# Transverse exchange in the relativistic LDA: from the electron gas to Fe²⁴⁺

Electrons interact through their charges and through their currents. In the Coulomb gauge the current–current part is called *transverse*, because it couples the current components perpendicular to the wave vector $\mathbf q$ of the exchanged photon. The relativistic local density approximation (RLDA) assigns to each point the transverse exchange energy density of a uniform electron gas with the local density $n(\mathbf r)$.

All results below rest on these premises.

- **Units.** We use Hartree atomic units, so the speed of light is $c=1/\alpha$, with $1/\alpha$ = 137.036. One hartree is 27.211 eV, and lengths are in Bohr radii $a_0$.
- **State.** The electrons form one closed-shell Slater determinant. In the nonrelativistic limit each spatial orbital $\phi_\mu$ holds both spins, so $n=2\sum_\mu|\phi_\mu|^2$. The total orbital current is zero.
- **Interaction.** The transverse interaction is the frequency-independent Breit operator. We take its expectation value and keep the leading order, $\alpha^2$.

With the Fourier convention $f(\mathbf q)=\int f(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, the Breit operator is

$$B(\mathbf q)=-\frac{4\pi\alpha^2}{q^2}\,\mathbf v_1^T\cdot\mathbf v_2^T,\qquad \mathbf v=c\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix}.$$

Here $\mathbf v$ is the Dirac velocity operator, $\boldsymbol\sigma$ holds the Pauli matrices, and the superscript $T$ on a vector selects its part perpendicular to $\mathbf q$.

## Problem 1. The current between two orbitals

To leading order in $1/c$, a positive-energy Dirac spinor $\psi_a$ has an upper component $u_a$ and a lower component $\boldsymbol\sigma\cdot\mathbf p\,u_a/(2c)$, with $\mathbf p=-i\nabla$. Find the transition current $\mathbf j_{ab}=\psi_a^\dagger\mathbf v\psi_b$ for $u_a=\phi_\mu\chi_\tau$ and $u_b=\phi_\nu\chi_{\tau'}$, where the $\chi$ are spin-up or spin-down spinors.

**Solution.** The velocity operator connects upper with lower components, so $c$ cancels:

$$\mathbf j_{ab}=\tfrac12\left[u_a^\dagger\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf p\,u_b)+(\boldsymbol\sigma\cdot\mathbf p\,u_a)^\dagger\boldsymbol\sigma u_b\right].$$

For any vector $\mathbf w$, the Pauli algebra gives $\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf w)=\mathbf w+i\,\mathbf w\times\boldsymbol\sigma$ and $(\boldsymbol\sigma\cdot\mathbf w)\boldsymbol\sigma=\mathbf w-i\,\mathbf w\times\boldsymbol\sigma$. Define the pair density and the orbital current,

$$\rho_{\mu\nu}=\phi_\mu^*\phi_\nu,\qquad \mathbf J_{\mu\nu}=\frac{1}{2i}\left(\phi_\mu^*\nabla\phi_\nu-\phi_\nu\nabla\phi_\mu^*\right).$$

Collecting terms yields $\mathbf j_{ab}=\mathbf J_{\mu\nu}\delta_{\tau\tau'}+\tfrac12\nabla\rho_{\mu\nu}\times\boldsymbol\sigma_{\tau\tau'}$, whose Fourier transform is

$$\mathbf j_{ab}(\mathbf q)=\mathbf J_{\mu\nu}(\mathbf q)\,\delta_{\tau\tau'}+\frac i2\,\rho_{\mu\nu}(\mathbf q)\,\mathbf q\times\boldsymbol\sigma_{\tau\tau'}.\tag{1}$$

The first term comes from orbital motion. The second is the spin current, which is already perpendicular to $\mathbf q$.

## Problem 2. Spin and orbital parts of the energy

Write the Breit energy $E^T$ of the determinant as a spin part plus an orbital part. Show that the spin part is a local functional of the density.

**Solution.** By the Slater–Condon rules, $E^T=\tfrac12\sum_{ab}\left(\langle ab|B|ab\rangle-\langle ab|B|ba\rangle\right)$, summed over occupied spin orbitals. Since $\mathbf j_{ba}(\mathbf r)=\mathbf j_{ab}(\mathbf r)^*$,

$$E^T=2\pi\alpha^2\int\frac{d^3q}{(2\pi)^3}\,\frac1{q^2}\left[\sum_{ab}\left|\mathbf j_{ab}^T\right|^2-\Big|\sum_a\mathbf j_{aa}^T\Big|^2\right].$$

The first term in the bracket is exchange. The second, the direct term, contains the total current. That current vanishes: the spin currents cancel in pairs, and the orbital currents sum to zero by premise. The whole Breit energy is therefore transverse exchange.

Now insert Eq. (1) and sum over $\tau$ and $\tau'$. The cross terms drop out because the Pauli matrices are traceless. From $\mathrm{tr}\,\sigma_k\sigma_l=2\delta_{kl}$ we get $\mathrm{tr}\,(\mathbf q\times\boldsymbol\sigma)^2=4q^2$, so

$$\sum_{\tau\tau'}\left|\mathbf j_{ab}^T\right|^2=2\left|\mathbf J_{\mu\nu}^T\right|^2+q^2\left|\rho_{\mu\nu}\right|^2.$$

In the spin term, $q^2$ cancels the $1/q^2$ of the interaction. Parseval's theorem then returns the integral to real space, where $\sum_{\mu\nu}|\rho_{\mu\nu}(\mathbf r)|^2=(n/2)^2$. The result is $E^T=E_{\rm spin}+E_{\rm orb}$, with

$$E_{\rm spin}=\frac\pi2\,\alpha^2\int n^2\,d^3r,\tag{2}$$

$$E_{\rm orb}=4\pi\alpha^2\sum_{\mu\nu}\int\frac{d^3q}{(2\pi)^3}\,\frac{\left|\mathbf J_{\mu\nu}^T(\mathbf q)\right|^2}{q^2}\;\ge 0.\tag{3}$$

Equation (2) is local, although no assumption of a slowly varying density went into it.

## Problem 3. The uniform gas and the RLDA

Evaluate Eq. (3) for plane waves filling a Fermi sphere in a large periodic box of volume $V$. Construct the RLDA from the result.

**Solution.** For $\phi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}/\sqrt V$, the current $\mathbf J_{\mathbf k\mathbf k'}$ has a single Fourier component, of value $(\mathbf k+\mathbf k')/2$, at $\mathbf q=\mathbf k'-\mathbf k$. Its transverse part obeys $|\mathbf J^T|^2=|\mathbf k\times\mathbf k'|^2/q^2$.

In the box, $\int d^3q/(2\pi)^3$ becomes $V^{-1}\sum_{\mathbf q\ne0}$. There are $nV/2$ occupied wave vectors, so

$$\frac{E_{\rm orb}}{V}=\pi\alpha^2n^2\,\bar A,\qquad \bar A=\left\langle\frac{|\mathbf k\times\mathbf k'|^2}{|\mathbf k-\mathbf k'|^4}\right\rangle,$$

where the average runs over two independent points in the Fermi sphere.

*Angular average.* Let $t$ be the smaller of $k$ and $k'$ divided by the larger, and let $w$ be the cosine of the angle between the vectors. Substitute $y=1+t^2-2tw$, with limits $y_\pm=(1\pm t)^2$:

$$A(t)=\frac12\int_{-1}^1\frac{t^2(1-w^2)\,dw}{(1+t^2-2tw)^2}=\frac1{16t}\int_{y_-}^{y_+}\frac{(y-y_-)(y_+-y)}{y^2}\,dy.$$

Integration gives

$$A(t)=\frac{1+t^2}{4t}\,L(t)-\frac12,\qquad L(t)=\ln\frac{1+t}{1-t}.$$

*Radial average.* In a uniformly filled sphere, $k^3$ and $k'^3$ are uniformly distributed. The ratio $t^3$ of the smaller to the larger is then uniform between 0 and 1, so $t$ has the probability density $3t^2$.

Integrating the series $L=2\sum_{m\ge0}t^{2m+1}/(2m+1)$ term by term produces telescoping sums, with $\int_0^1tL\,dt=1$ and $\int_0^1t^3L\,dt=2/3$. Hence

$$\bar A=\int_0^13t^2A(t)\,dt=\frac34\left(1+\frac23\right)-\frac12=\frac34.$$

The orbital energy per volume is $(3\pi/4)\alpha^2n^2$. Adding the spin part and using the local density at each point gives

$$E^T_{\rm RLDA}=\left(\frac\pi2+\frac{3\pi}4\right)\alpha^2\int n^2\,d^3r=\frac{5\pi}{4}\,\alpha^2\int n^2\,d^3r.\tag{4}$$

Spin currents supply two fifths of this energy and orbital currents three fifths.

## Problem 4. Two electrons in one orbital

Find the Breit energy of a $1s^2$ determinant with a real orbital $\phi$, and compare it with Eq. (4). Then evaluate both for the hydrogenic orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$.

**Solution.** With one spatial orbital, Eq. (3) contains the single current $\mathbf J_{11}$, which is zero for a real $\phi$. Thus $E_{\rm orb}=0$, and Eq. (2) is the whole Breit energy:

$$E^T_{1s^2}=\frac\pi2\,\alpha^2\int n^2\,d^3r,\qquad \boxed{\frac{E^T_{\rm RLDA}}{E^T_{1s^2}}=\frac52}\tag{5}$$

The integral cancels from the ratio, so the factor does not depend on the shape of the orbital. The RLDA reproduces the spin part. Its error is the orbital part of the gas, which arises from currents between different occupied orbitals and has no counterpart in a $1s^2$ shell.

Because $E_{\rm orb}\ge0$, the factor $5/2$ is also the largest overestimate possible for any determinant that meets our premises.

For the hydrogenic orbital, $n=(2\zeta^3/\pi)e^{-2\zeta r}$ and

$$\int n^2\,d^3r=\frac{4\zeta^6}{\pi^2}\cdot4\pi\cdot\frac{2}{(4\zeta)^3}=\frac{\zeta^3}{2\pi}.$$

Therefore

$$E^T_{1s^2}=\frac{\alpha^2\zeta^3}{4},\qquad E^T_{\rm RLDA}=\frac{5\alpha^2\zeta^3}{8},\qquad \Delta E=\frac{3\alpha^2\zeta^3}{8},\tag{6}$$

where $\Delta E$ is the RLDA excess. For unscreened orbitals around a nucleus of charge $Z$, we have $\zeta=Z$ and the Breit energy is $\alpha^2Z^3/4$.

## Problem 5. A gradient factor

Modify Eq. (4) so that it keeps its value for the uniform gas and gives the Breit energy of the hydrogenic $1s^2$ shell for every $\zeta$.

**Solution.** A correction factor depending on the local density alone cannot do this: the gas can have any density, which forces such a factor to equal 1. A generalized gradient approximation (GGA) adds a second variable, the reduced gradient $s$:

$$E^T_{\rm GGA}=\frac{5\pi}4\,\alpha^2\int n^2g(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2(3\pi^2n)^{1/3}\,n}.\tag{7}$$

The gas has $s=0$ and requires $g(0)=1$. For the hydrogenic density, put $x=4\zeta r$. Then

$$s=s_0e^{x/6},\qquad s_0=(6\pi)^{-1/3},$$

so $s$ rises outward from $s_0$ = 0.376. The normalized weight $n^2d^3r/\int n^2d^3r$ becomes $\tfrac12x^2e^{-x}dx$. Matching Eq. (5) requires

$$\int_0^\infty\tfrac12x^2e^{-x}\,g\!\left(s_0e^{x/6}\right)dx=\frac25.\tag{8}$$

The exponent $\zeta$ has dropped out, so one function $g$ serves for all nuclear charges.

As an assumed model form, take $g=1/(1+\kappa s^2)$. The left side of Eq. (8) falls monotonically from 1 to 0 as $\kappa$ grows from zero, so there is one positive solution. Numerical solution gives $\kappa$ = 4.08.

## Problem 6. The two-electron iron ion

Model Fe²⁴⁺ as a $1s^2$ determinant around a fixed point nucleus with $Z$ = 26. Compute the Breit energy and its RLDA and GGA values to order $\alpha^2$. Use first the unscreened exponent and then the exponent that minimizes the nonrelativistic energy. Compare the RLDA excess with the Coulomb exchange energy.

**Solution.** The two electrons have kinetic energy $\zeta^2$, nuclear attraction energy $-2Z\zeta$ and mutual Coulomb repulsion $U=5\zeta/8$. The sum is smallest at the screened exponent $\zeta=Z-5/16$.

The Hartree energy, which is the classical self-repulsion of the full density, equals $2U$. The Coulomb exchange energy must reduce this to $U$, so it is $E_x=-5\zeta/8$. Equations (6) and (7) give the remaining entries.

| Quantity | Unscreened | Screened |
|---|---|---|
| Exponent $\zeta$ | 26 | 25.6875 |
| $\int n^2d^3r$ in $a_0^{-3}$ | 2797 | 2698 |
| Breit energy $E^T_{1s^2}$ in eV | 6.37 | 6.14 |
| $E^T_{\rm RLDA}$ in eV | 15.92 | 15.35 |
| Excess $\Delta E$ in eV | 9.55 | 9.21 |
| $E^T_{\rm GGA}$ in eV | 6.37 | 6.14 |
| Coulomb exchange $E_x$ in eV | -442.2 | -436.9 |

The GGA row equals the Breit row by construction, since Eq. (8) holds for every $\zeta$.

The plot below shows the radial integrands of Eqs. (4), (5) and (7) for Fe²⁴⁺ with the screened exponent $\zeta$ = 25.6875 and $\kappa$ = 4.08, so the area under each curve is the corresponding energy in the table. The RLDA curve is $5/2$ times the Breit curve at every radius. The GGA matches the Breit area but not the shape: it lies above the Breit curve inside $r$ = 0.028 $a_0$, where $g$ passes through $2/5$, and below it farther out.

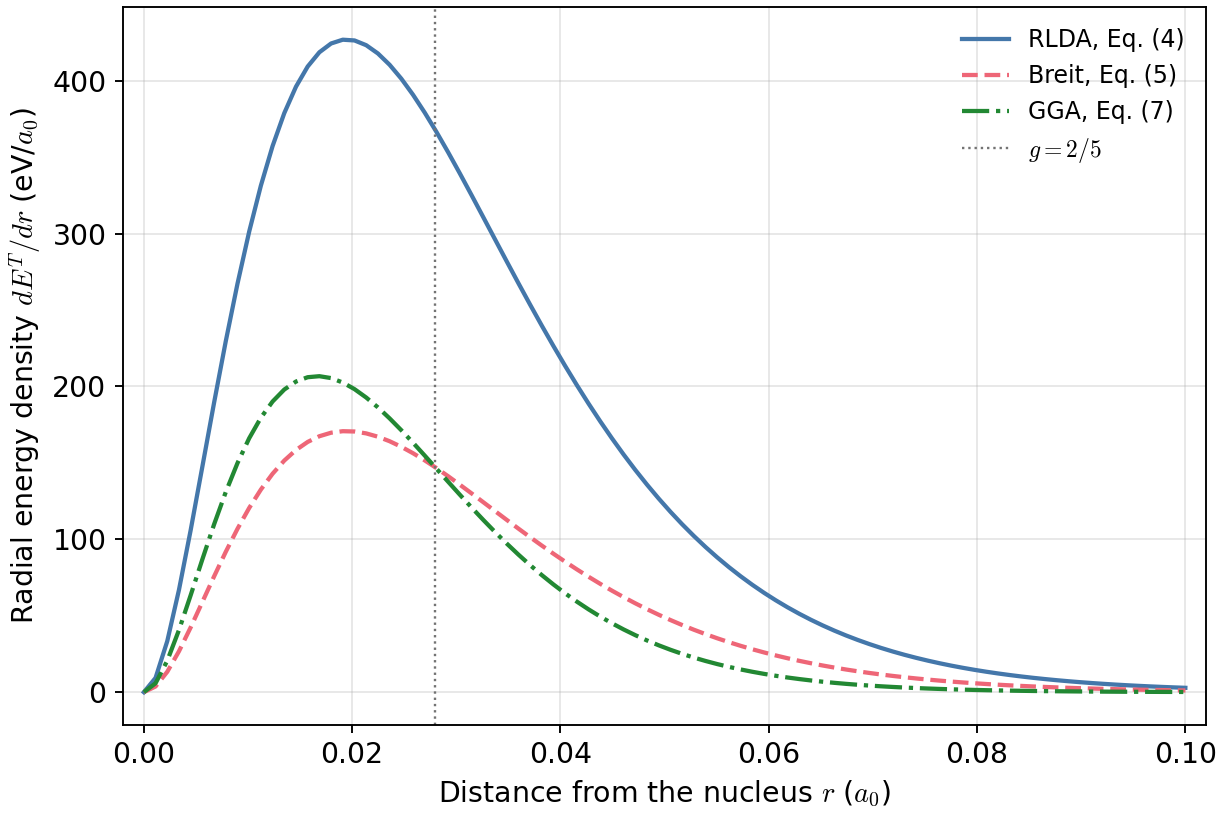

Relative to the Coulomb exchange, the RLDA excess is

$$\frac{\Delta E}{|E_x|}=\frac35(\alpha\zeta)^2,$$

which grows with the square of the exponent and amounts to 2.16 % for the unscreened iron ion.

Screening lowers the Breit energy by 0.23 eV, less than a tenth of the RLDA excess, and leaves the ratio in Eq. (5) unchanged. With the screened orbital, the RLDA assigns Fe²⁴⁺ a transverse exchange energy of 15.35 eV, which is $5/2$ times the determinant's Breit energy of 6.14 eV.